Dear colleague,

When a right-hand wave reaches electron cyclotron resonance from the high-field side, the fraction of its power absorbed in one pass depends on a single dimensionless number. I build this result for you in six problems and apply it to the start-up of your nitrogen source in a seventh.

My premises are these. The plasma is unbounded, with uniform electron density $n$ and immobile ions. The electrons, of charge $-e$ and mass $m$, are cold, respond linearly and lose momentum at a constant rate $\nu>0$. The wave is plane, has angular frequency $\omega$ and travels along the static magnetic field, which I represent by its axial component $B(z)\hat{\mathbf z}$. The cyclotron frequency $\omega_c=eB/m$ obeys

$$\omega_c=\omega(1+az),\qquad a\neq0,$$

and the model continues this linear law, sign included, to all $z$.

I use SI units and the time factor $\mathrm e^{-i\omega t}$. A right-hand field is the real part of $E(z)\,\mathbf p\,\mathrm e^{-i\omega t}$ with $\mathbf p=\hat{\mathbf x}+i\hat{\mathbf y}$. It turns in the sense in which the electrons gyrate at the resonance $z=0$, whichever way the wave travels.

### Problem 1. The wave equation

*Find the equation for $E(z)$ and reduce it to dimensionless form.*

**Solution.** The electron velocity obeys

$$m\dot{\mathbf v}=-e(\mathbf E+\mathbf v\times\mathbf B)-m\nu\mathbf v.$$

Since $\mathbf p\times\hat{\mathbf z}=i\mathbf p$, a velocity $v\,\mathbf p\,\mathrm e^{-i\omega t}$ solves this with

$$v=-\frac{ieE}{m(\omega-\omega_c+i\nu)}.$$

Put the current density $J=-nev$ into Maxwell's equation for a transverse wave, $d^2E/dz^2+k_0^2E=-i\omega\mu_0J$, where $k_0=\omega/c$. With $\omega_p^2=ne^2/(\varepsilon_0m)$ you obtain

$$\frac{d^2E}{dz^2}+k_0^2\,\varepsilon E=0,\qquad \varepsilon=1-\frac{\omega_p^2}{\omega(\omega-\omega_c+i\nu)}.\tag{1}$$

Now define

$$\xi=k_0z\,\operatorname{sgn}a,\qquad \eta=\frac{\omega_p^2}{\omega c|a|},\qquad \gamma=\frac{\nu}{c|a|}.\tag{2}$$

The high-field side is $\xi>0$ for either sign of $a$, and $\omega-\omega_c=-c|a|\xi$. With primes denoting $d/d\xi$, equation (1) becomes

$$E''+\left(1+\frac{\eta}{\xi-i\gamma}\right)E=0.\tag{3}$$

For $\gamma\to0$ the permittivity $1+\eta/\xi$ has a pole at $\xi=0$ and a zero, the cutoff, at $\xi=-\eta$. Between them it is negative, so there is an evanescent layer of thickness $\eta/k_0$. A wave from the high-field side meets the resonance first and this layer second.

### Problem 2. The power balance

*Find the energy flux and the rate at which the electrons drain it.*

**Solution.** Faraday's law gives the magnetic amplitude $\mathbf H=-(\mu_0\omega)^{-1}(dE/dz)\,\mathbf p$. The mean Poynting flux $\tfrac12\operatorname{Re}(\mathbf E\times\mathbf H^*)$, counted toward increasing $\xi$, is then $\varepsilon_0c\,j$ with

$$j=\operatorname{Im}(E^*E').$$

Differentiating and using (3), we have

$$j'=\operatorname{Im}(E^*E'')=-\frac{\eta\gamma}{\xi^2+\gamma^2}\,|E|^2.\tag{4}$$

The power lost per unit volume, $-\varepsilon_0c\,k_0j'$, equals the Joule heating $\operatorname{Re}(JE^*)$. Flux that is neither reflected nor transmitted has therefore gone to the electrons.

### Problem 3. A solution valid through the resonance

*Put $b=\eta/2$ and $s=2\gamma+2i\xi$. Show that (3) is solved by*

$$E=\mathrm e^{-i\xi}F(s),\qquad F(s)=\int_0^\infty \mathrm e^{-u}\,u^{ib}\,(u+s)^{-ib}\,du,\tag{5}$$

*with principal values of the powers.*

**Solution.** We have $d/d\xi=2i\,d/ds$ and $\eta/(\xi-i\gamma)=4ib/s$. With subscripts denoting derivatives, (3) turns into

$$s\,(F_{ss}-F_s)-ibF=0.\tag{6}$$

Call the integrand of (5) $g$. Its derivatives are

$$g_s=-\frac{ib\,g}{u+s},\qquad g_{ss}=\frac{ib(1+ib)\,g}{(u+s)^2},$$

so that

$$s(g_{ss}-g_s)-ibg=ib\,g\left[\frac{(1+ib)s}{(u+s)^2}-\frac{u}{u+s}\right]=ib\,\frac{\partial}{\partial u}\left(\frac{ug}{u+s}\right).$$

The quantity $ug/(u+s)$ vanishes at $u=0$ and as $u\to\infty$, so integration over $u$ proves (6).

Because $\operatorname{Re}s=2\gamma>0$, the number $u+s$ stays in the right half-plane and does not cross the branch cut. The one formula (5) thus holds along the whole $\xi$ axis. It also follows that $|g|\le \mathrm e^{-u}\mathrm e^{\pi b/2}$, which lets us take limits under the integral by dominated convergence.

### Problem 4. Reflection, transmission and absorption

*Show that (5) describes launch from the high-field side, and find the reflected, transmitted and absorbed fractions $R$, $T$ and $A$ of the power.*

**Solution.** Far from the resonance the functions

$$E_\pm=\exp\left[\pm i\left(\xi+b\ln|\xi|\right)\right]$$

satisfy (3) up to a remainder of order $\xi^{-2}$. This remainder is integrable, so by the Liouville–Green theorem every solution tends to a combination of $E_+$ and $E_-$ at each end. Their fluxes tend to $j=\pm1$, so $E_-$ runs toward lower field. Launch from the high-field side means that no wave arrives from $\xi=-\infty$. Hence $E_+$ must be absent there, a condition that fixes the solution up to a constant factor.

For large $|s|$,

$$s^{ib}F=\int_0^\infty \mathrm e^{-u}u^{ib}\left(1+\frac us\right)^{-ib}du\;\longrightarrow\;\Gamma(1+ib).$$

Now $s^{-ib}=\exp(b\arg s-ib\ln|s|)$. As $\xi\to\pm\infty$ at any fixed $\gamma$, we have $\arg s\to\pm\pi/2$ and $|s|/|\xi|\to2$. Therefore

$$E\simeq 2^{-ib}\,\Gamma(1+ib)\,\mathrm e^{\pm\pi b/2}\,E_-\qquad(\xi\to\pm\infty).\tag{7}$$

At $\xi\to-\infty$ there is no $E_+$, so (5) is the solution we want. At $\xi\to+\infty$ there is no $E_+$ either, so nothing is reflected.

The flux carried by (5) is

$$j=-|F|^2+2\operatorname{Re}(F^*F_s).\tag{8}$$

Since $|F_s|\le b\,\mathrm e^{\pi b/2}/|s|$, the second term dies away at both ends. With the identity $|\Gamma(1+ib)|^2=\pi b/\sinh\pi b$, the incident and transmitted fluxes have the magnitudes

$$j_{\rm in}=\frac{\pi b\,\mathrm e^{\pi b}}{\sinh\pi b}=\frac{\pi\eta}{1-\mathrm e^{-\pi\eta}},\qquad j_{\rm tr}=\mathrm e^{-\pi\eta}j_{\rm in}.\tag{9}$$

By Problem 2 their difference is absorbed, and so

$$\boxed{R=0,\qquad T=\mathrm e^{-\pi\eta},\qquad A=1-\mathrm e^{-\pi\eta},\qquad \eta=\frac{\omega_p^2}{\omega c|a|}.}\tag{10}$$

The collision rate has dropped out: under my premises, (10) holds for every $\nu>0$.

### Problem 5. Absorption as the collisions vanish

*Recover $A$ from the Joule heating in the limit $\nu\to0$, and find the field at the resonance.*

**Solution.** Integrate (4) over all $\xi$ and substitute $\xi=\gamma y$:

$$j_{\rm in}-j_{\rm tr}=\eta\int_{-\infty}^{\infty}\frac{|F(2\gamma+2i\gamma y)|^2}{1+y^2}\,dy.$$

The function $F$ is bounded, and (5) gives $F\to1$ as $s\to0$. The right side therefore tends to $\pi\eta$, and division by $j_{\rm in}$ returns $A=1-\mathrm e^{-\pi\eta}$. The heating peak narrows in proportion to $\gamma$ while its height grows as $1/\gamma$, which is why its area survives the limit.

In the same limit the field at the resonance is finite. Relative to the incident amplitude $E_{\rm in}$, for which $|E_{\rm in}|^2=j_{\rm in}$,

$$\frac{|E(0)|^2}{|E_{\rm in}|^2}=\frac{1-\mathrm e^{-\pi\eta}}{\pi\eta}.\tag{11}$$

For $\pi\eta\ll1$ the electrons feel the undiminished incident field and $A\simeq\pi\eta$, proportional to the density. For $\pi\eta\gg1$ the ratio (11) falls as $1/(\pi\eta)$, and $A$ saturates at one.

### Problem 6. Where the power goes

*Find the share $\Phi$ of the absorbed power that is deposited within $|z|<L$.*

**Solution.** By (9), the total $j_{\rm in}-j_{\rm tr}$ equals $\pi\eta$ for every $\gamma$. With $X=k_0L$, equation (4) gives

$$\Phi=\frac{j(-X)-j(X)}{\pi\eta}=\frac1\pi\int_{-X}^{X}\frac{\gamma\,|F|^2}{\xi^2+\gamma^2}\,d\xi,\tag{12}$$

where $j$ is to be taken from (5) and (8). As $\eta\to0$, $F$ tends to one on this interval. The deposition profile is then a Lorentzian with a half-width at half maximum $\delta=\gamma/k_0$, and

$$\Phi\to\frac2\pi\arctan\frac L\delta,\qquad \delta=\frac{\nu}{\omega|a|}.\tag{13}$$

The collision rate thus sets the width of the heated layer while leaving the total (10) unchanged.

### Problem 7. Your nitrogen source at start-up

*Take a frequency of 2.45 GHz, a density of 10¹⁴ m⁻³ and $a$ = 10 m⁻¹. Find the single-pass absorption and the density at which it reaches one half. Then, with an assumed model collision rate of 10⁸ s⁻¹, find the share deposited within 2 cm of the resonance.*

**Solution.** The angular frequency is $\omega$ = 1.54 × 10¹⁰ s⁻¹. Resonance lies at $B=m\omega/e$ = 87.5 mT, where the field gradient is 0.875 T/m. Your density gives $\omega_p$ = 5.64 × 10⁸ s⁻¹, and (2) gives $\eta$ = 0.00690. The evanescent layer of Problem 1 is 0.134 mm thick.

From (10), the absorbed fraction is $A$ = 2.14 % and the transmitted fraction is $T$ = 97.9 %. The linear estimate $\pi\eta$ gives 2.17 %, so you start in the range where absorption is nearly proportional to density. Since the ions are immobile and $\nu$ has dropped out of (10), no property of nitrogen enters these figures.

For the assumed collision rate, $\gamma$ = 0.0334 and $\delta$ = 0.650 mm. Equation (12) places 97.9 % of the absorbed power within 2 cm of the resonance, and the small-$\eta$ form (13) gives 97.9 %. This width and these shares belong to the model, since they rest on the assumed $\nu$.

As the density rises at fixed gradient, (10) gives:

| $n$ (m⁻³) | $\eta$ | $A$ (%) |
|---|---|---|
| 10¹⁴ | 0.00690 | 2.14 |
| 10¹⁵ | 0.0690 | 19.5 |
| 10¹⁶ | 0.690 | 88.5 |

Half the power is absorbed when $\pi\eta=\ln2$, that is, at the density

$$n_{1/2}=\frac{\varepsilon_0m\,\omega c|a|\ln2}{\pi e^2}.$$

For your source this is 3.20 × 10¹⁵ m⁻³, or 32.0 times the starting density. Because $\eta$ depends on $n$ and $a$ through $n/|a|$, halving the gradient does as much for you as doubling the density: it raises the starting absorption to 4.24 %. With the gradient you have, the right-hand wave is not reflected, leaves 2.14 % of its power with the electrons in its first pass, and carries the rest on to the low-field side.

Equation (10) carries you from this start to saturation, as the plot of $A$ and $T$ against density shows for 2.45 GHz and $a$ = 10 m⁻¹. The two curves cross at $n_{1/2}$, and by 10¹⁶ m⁻³ the electrons take 88.5 % of the power in one pass. Halving the gradient, to $a$ = 5.0 m⁻¹, moves the absorption curve to half the density without changing its shape.

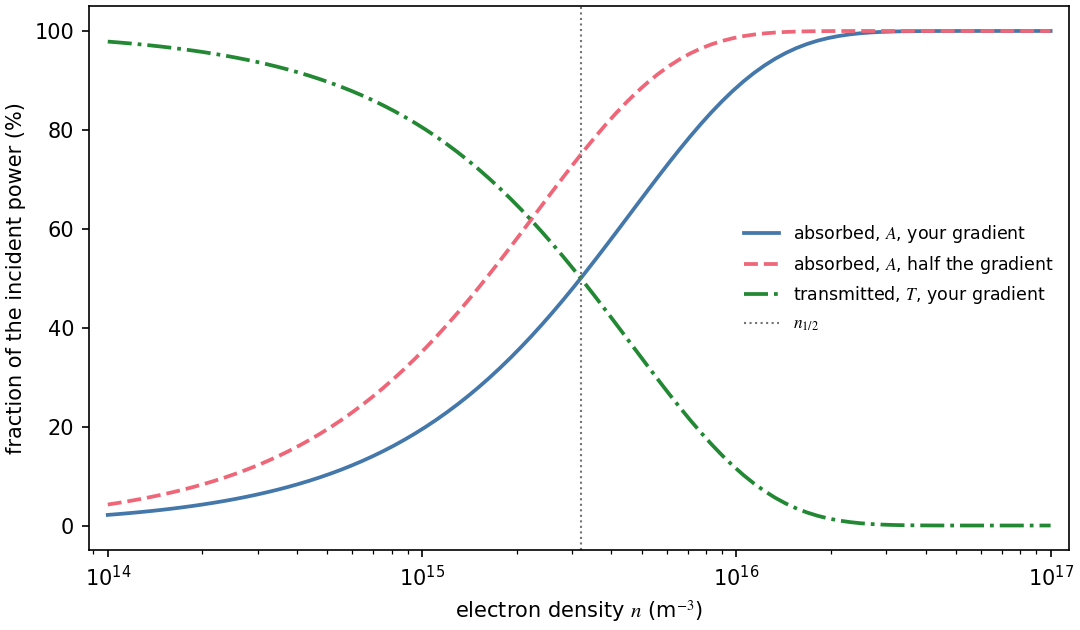

